A negatively charged dislocation in an n-type semiconductor scatters conduction electrons through the region it has depleted. In the example, the line is seen end-on and a 45 meV electron crosses at right angles to it. The path is classical, in a model with a sharp depletion edge, a smooth donor background and no other scatterers.

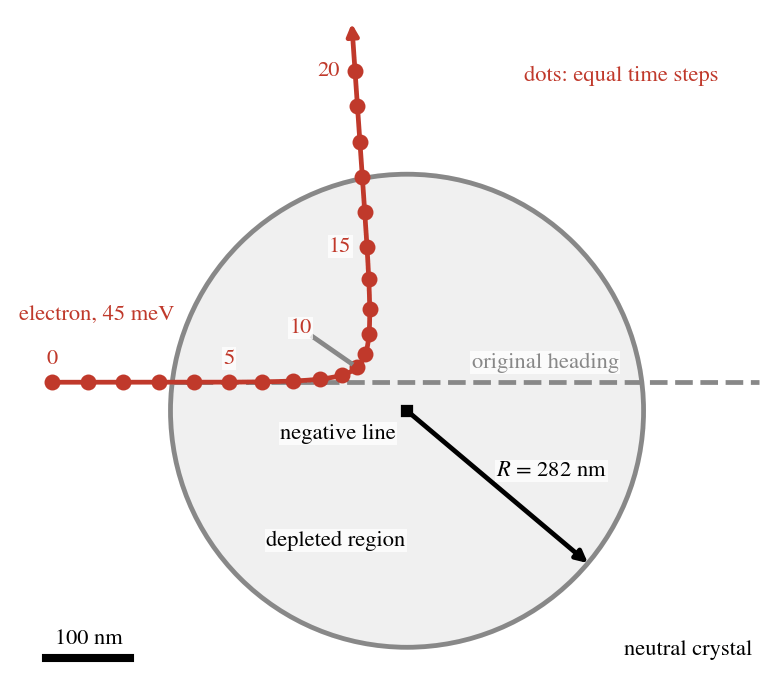

At dots 4 and 5 the electron is already inside the grey circle, yet its steps have hardly shortened. The positive donors within the full circle balance the line charge, so the field starts from zero at the edge and grows inward as fewer donors screen the line.

Between dots 10 and 11 the step is about 0.45 of its initial length. Kinetic energy scales with speed squared, leaving $45\times0.45^2\approx9$ meV; the other 36 meV is potential energy. The force is central, so angular momentum is conserved: the same ratio is found by dividing the dashed line's distance from the black square by the electron's closest distance to it.

On the way out the original spacing returns. The electron has regained its energy, but the lean of the outgoing arrow shows what became of its forward momentum: it has been lost and slightly reversed. Such elastic deflections can limit mobility without draining the electron's energy.